Columnar dissolution through cells of random rate

The column and its conventions

I take a vertical column of resist at a partly exposed edge and cut it into M cells of equal height a, so the column height is L = Ma. Developer touches the top face at time t = 0. It dissolves the first cell from top to bottom, then the second, and so on to the substrate. There is no attack from the sides, and cell i keeps one constant dissolution rate R_i while the front crosses it.

The rates are independent and share one lognormal distribution. I write them as

R_i = R_m exp(s Z_i),   (1)

where the Z_i are independent standard normal variables, R_m is the median rate and s is the standard deviation of the natural logarithm of the rate. The density of each Z_i is φ(z) = exp(−z²/2)/√(2π). E[·] is the mean over many columns, Var is the corresponding variance, and R_A = E[R_i] is the arithmetic mean rate.

The front needs the time τ_i = a/R_i to cross cell i. The breakthrough time and the front speed of one column are

T = τ_1 + τ_2 + … + τ_M,   v_M = L/T.   (2)

The relative variance of T means Var(T)/(E[T])². It has no unit, and its square root is the relative standard deviation.

The two statements to derive are:

(i) as M → ∞, v_M tends to v = R_A exp(−s²);

(ii) Var(T)/(E[T])² = [exp(s²) − 1]/M, at every M.

The limit in (i) can be taken at fixed a, with a growing column, or at fixed L, with ever thinner cells. Dividing L = Ma by T = a Σ 1/R_i cancels a:

v_M = M / (1/R_1 + 1/R_2 + … + 1/R_M).   (3)

The speed of a column is therefore the harmonic mean of its cell rates, and the distribution of v_M depends on M, R_m and s but not on a.

For numbers I use a model column with s = 1.2. I assume M = 20 cells, a height L = 30 nm and an arithmetic mean rate R_A = 10 nm/s. The cell height is then 1.50 nm. Every number below belongs to this model.

First derivation: add up the crossing times

This route follows the front through space, cell by cell. It needs the moments of one cell, then the law of large numbers and the addition of variances.

Step 1, the moments of the rate. For any real k, completing the square in the exponent gives

kz − z²/2 = k²/2 − (z − k)²/2.

The last term leaves a normal density centred at k, whose integral is 1. Hence

E[exp(kZ)] = ∫ exp(kz) φ(z) dz = exp(k²/2).   (4)

All integrals over z run from −∞ to ∞ unless limits are given.

With k = s I get the arithmetic mean rate:

R_A = R_m exp(s²/2).   (5)

With k = −s I get the mean of the inverse rate:

E[1/R] = exp(s²/2)/R_m.   (6)

With k = −2s I get its second moment:

E[1/R²] = exp(2s²)/R_m².   (7)

The factor exp(s²/2) stands in both (5) and (6). The spread raises the mean rate above R_m, and it also raises the mean crossing time above a/R_m. These two shifts do not cancel when I compare the arithmetic mean rate with the inverse of the mean inverse rate. They multiply.

Step 2, the speed. The variables 1/R_i are independent, identically distributed and have the finite mean (6). The strong law of large numbers then says that their average over M cells tends to E[1/R] with probability 1. This mean is positive, so I may invert the limit in (3):

v = 1/E[1/R] = R_m exp(−s²/2).   (8)

From (5), R_m = R_A exp(−s²/2). Inserting this gives

v = R_A exp(−s²),   (9)

which is statement (i).

Step 3, the variance. One crossing time has the mean

E[τ] = a exp(s²/2)/R_m   (10)

and, from (6) and (7), the variance

Var(τ) = (a²/R_m²)[exp(2s²) − exp(s²)] = (E[τ])² [exp(s²) − 1].   (11)

The M crossing times are independent, so their means add and their variances add:

E[T] = M E[τ],   Var(T) = M (E[τ])² [exp(s²) − 1].

The quotient is

Var(T)/(E[T])² = [exp(s²) − 1]/M,   (12)

which is statement (ii). No large-M step entered here. At M = 1 the formula gives the relative variance of a single lognormal crossing time, in agreement with (11).

The mean breakthrough time also obeys a relation that holds at every M. From (8) and (10),

E[T] = Ma E[1/R] = L/v.   (13)

So the limiting speed already fixes the mean breakthrough time of a short column.

Numbers for the model column. The median rate is R_m = 4.87 nm/s. The factor exp(−s²) is 0.237, and the limiting speed is v = 2.37 nm/s. The mean breakthrough time is L/v = 12.7 s, whereas L/R_A is 3 s. The relative variance is 0.161, the relative standard deviation is 0.401, and the standard deviation of T is 5.08 s.

Second derivation: ask where the front spends its time

Now I watch the clock instead of the cell index. At each instant before breakthrough the front sits in some cell and moves at the rate of that cell. A slow cell holds the front longer, so it fills more of the record. I first find the distribution of rates weighted by time. A shift of the normal density then gives the mean breakthrough time and the second moment of a crossing time.

Step 1, the time-weighted distribution. The expected number of cells with Z between z and z + dz is M φ(z) dz. Each of them holds the front for (a/R_m) exp(−sz). The expected time spent in such cells is therefore proportional to exp(−sz) φ(z) dz. The exponent is

−sz − z²/2 = s²/2 − (z + s)²/2.

The constant s²/2 drops out when I normalise, and the normalised time-weighted density is

g(z) = φ(z + s).   (14)

It is the original bell curve moved down by s, with its width unchanged. Since ln R = ln R_m + sZ, the logarithm of the rate is moved down by s². Every rate in the time-weighted population is thus distributed like an ordinary cell rate multiplied by exp(−s²).

The same density tells me how the time divides between slow and fast cells. A cell is slower than the median when Z < 0, which happens with probability 1/2. The share of the expected time spent in such cells is

∫ from −∞ to 0 of φ(z + s) dz = Φ(s),   (15)

with Φ the standard normal distribution function. For s = 1.2 the share is 0.885.

Step 2, the mean time. Let R(t) be the rate of the cell that holds the front at time t. Every column has the same height, so

L = ∫ from 0 to T of R(t) dt.

I take the mean over columns. The right side becomes the expected total time multiplied by the time-weighted mean rate:

L = E[T] ∫ R_m exp(sz) g(z) dz.   (16)

With y = z + s the integral becomes

∫ R_m exp(sy − s²) φ(y) dy = exp(−s²) ∫ R_m exp(sy) φ(y) dy = exp(−s²) R_A.

The last integral is the definition of R_A, so I need not know its value. Hence

L/E[T] = R_A exp(−s²).   (17)

This fixes the mean time. To turn it into a statement about the speed of a single long column, I need the scatter of T.

Step 3, the scatter from the remaining time. For any positive T,

T² = 2 ∫ from 0 to T of (T − t) dt.   (18)

The integrand is the time still to go at time t. While the front is in cell j, this is the unspent part of τ_j plus the crossing times of all later cells. The unspent part falls linearly from τ_j to 0, so cell j contributes to the integral

τ_j²/2 + τ_j (τ_{j+1} + … + τ_M).   (19)

I write m = E[τ]. For the first term I need E[τ²], which is m multiplied by the time-weighted mean of τ. In the time-weighted population all rates carry the extra factor exp(−s²), so all crossing times carry the factor exp(s²). The time-weighted mean of τ is therefore m exp(s²), and

E[τ²] = m² exp(s²).   (20)

For the second term, independence gives E[τ_j τ_k] = m² for k > j, and there are M − j later cells. Doubling the sum over j yields

E[T²] = Σ_j [m² exp(s²) + 2(M − j) m²] = M m² exp(s²) + M(M − 1) m².   (21)

Subtracting (E[T])² = M² m² leaves

Var(T) = M m² [exp(s²) − 1].

Dividing by M² m² gives [exp(s²) − 1]/M, which is statement (ii) again.

Step 4, from the mean time to the speed. Chebyshev's inequality, applied to T/E[T], reads for any ε > 0

P(|T/E[T] − 1| ≥ ε) ≤ [exp(s²) − 1]/(M ε²).   (22)

The right side tends to 0 as M → ∞, so T/E[T] tends to 1 in probability. Since

v_M = L/T = (L/E[T]) / (T/E[T]),

v_M tends in probability to L/E[T], which (17) gives as R_A exp(−s²). This is statement (i).

What follows for a column of finite length

The mean of v_M over columns is a different quantity from L/E[T]. The function 1/x is strictly convex for x > 0, so Jensen's inequality gives, for s > 0 and finite M,

E[v_M] = L E[1/T] > L/E[T] = v.   (23)

For M = 1 the column has one rate and E[v_1] = R_A. As M grows, E[v_M] cannot rise. To see this, I write the average of M + 1 inverse rates as the average of the M + 1 averages that each leave out one cell. Convexity of 1/x then bounds v_{M+1} by the average of the M + 1 speeds found with one cell left out, and each of these has the mean E[v_M].

The limit of E[v_M] is v. A harmonic mean does not exceed the arithmetic mean of the same rates, so E[v_M²] stays below or at E[R²], which is finite. This bound makes the v_M uniformly integrable, and their convergence in probability then carries over to their means.

Two cells can be reduced to one integral. I set U = (Z_1 + Z_2)/√2 and V = (Z_1 − Z_2)/√2, which are again independent standard normal variables. Equation (3) becomes

v_2 = R_m exp(sU/√2) / cosh(sV/√2).

Averaging over U with (4) gives the factor exp(s²/4). With (5) this leads to

E[v_2]/R_A = exp(−s²/4) ∫ φ(y)/cosh(sy/√2) dy.   (24)

For s = 1.2 the ratio is 0.550. It lies between the value 1 for a single cell and the limit 0.237 for a long column.

The plot below shows E[v_M]/R_A against s for one cell, for two cells and in the limit of a long column, with the value s = 1.2 of the model column marked. All three agree at s = 0, where every cell has the same rate. As the spread grows, the two-cell mean falls below R_A but stays above the long-column limit.

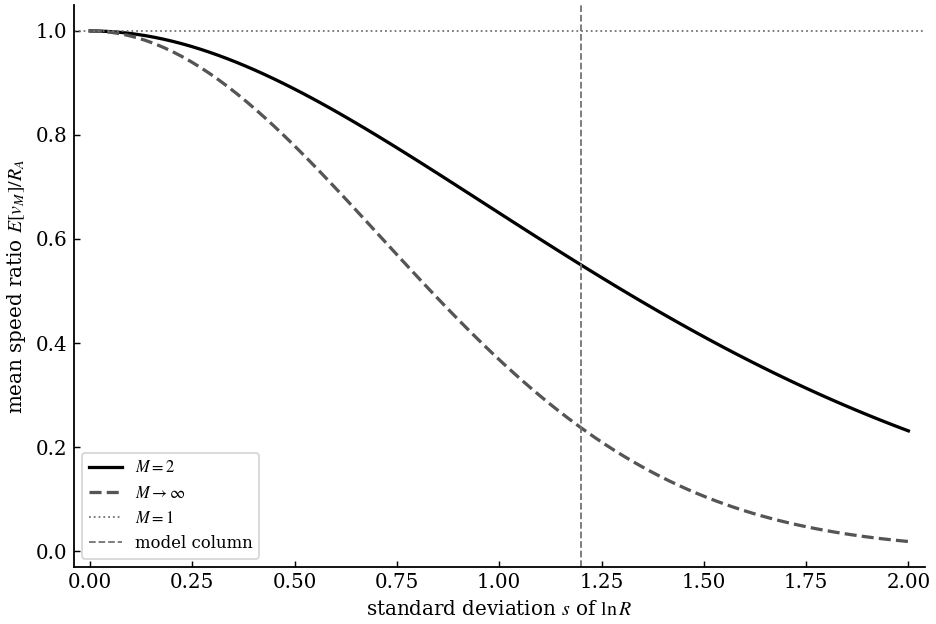

The relative variance sets the number of cells needed for a chosen scatter. For a relative standard deviation of at most 0.1, (12) requires M ≥ [exp(s²) − 1]/0.1². At s = 1.2 the smallest whole number is M = 323.

Keeping the first term of exp(s²) − 1 = s² + s⁴/2 + … would give a relative variance s²/M. At s = 1.2 the full formula is larger than this by the factor 2.24, so I keep the exponential.

What each route assumes

Both routes share the premises of the column: a front that passes the cells one after another, no side attack, no waiting time between cells, and a constant rate within each cell. Both use equal cell heights and lognormal rates with common R_m and s.

The first route uses independence twice. The strong law, in the form I used, needs independent and identically distributed inverse rates with a finite mean. The addition of variances needs finite second moments and zero covariance between different cells. The lognormal shape enters when I evaluate the moments (5) to (7). Without that shape the limit is still v = 1/E[1/R], provided this mean is finite, and the relative variance is still Var(1/R)/(M (E[1/R])²), provided the second moment is finite.

The second route uses the lognormal shape from the start, because the shift (14) rests on the normal density of ln R. Its mean time (17) needs no independence, since the expected times of the cells add whether or not the cells are correlated. Independence enters in (21), where E[τ_j τ_k] is replaced by m². Zero covariance between the crossing times would suffice there. The speed limit then follows from Chebyshev's inequality. This gives convergence in probability, while the strong law in the first route gives convergence with probability 1.

Correlated cells. Suppose the Z_i are jointly normal with correlation ρ_ij between cells i and j. Then Z_i + Z_j has variance 2 + 2ρ_ij, and (4) gives

E[τ_i τ_j]/m² = exp(s² ρ_ij).

The relative variance becomes

Var(T)/(E[T])² = (1/M²) Σ_i Σ_j [exp(s² ρ_ij) − 1],   (25)

where the terms i = j have ρ_ii = 1. Independent cells leave these M terms and return (12). Positive correlations add positive terms, so they raise the scatter while the mean time L/v stays the same.

As a case, let the column consist of blocks of b cells, with one common rate inside a block and independent rates between blocks. Each cell then has b partners with ρ = 1, itself included, and (25) gives b[exp(s²) − 1]/M. With an assumed b = 4 the relative standard deviation of the model column rises from 0.401 to 0.803. The limiting speed remains R_A exp(−s²) when the number of blocks goes to infinity, because the blocks themselves form a column of independent cells.

Unequal heights. Let cell i have the fixed height w_i L, where the w_i are positive and add up to 1. The mean time is again L E[1/R] = L/v. The variances of the independent crossing times add to

Var(T)/(E[T])² = [exp(s²) − 1] Σ_i w_i².   (26)

The Cauchy–Schwarz inequality gives Σ w_i² ≥ 1/M, with equality for equal heights. At a given M, equal cells therefore have the smallest relative variance. The speed limit survives when Σ w_i² tends to 0, by the same Chebyshev argument as in (22).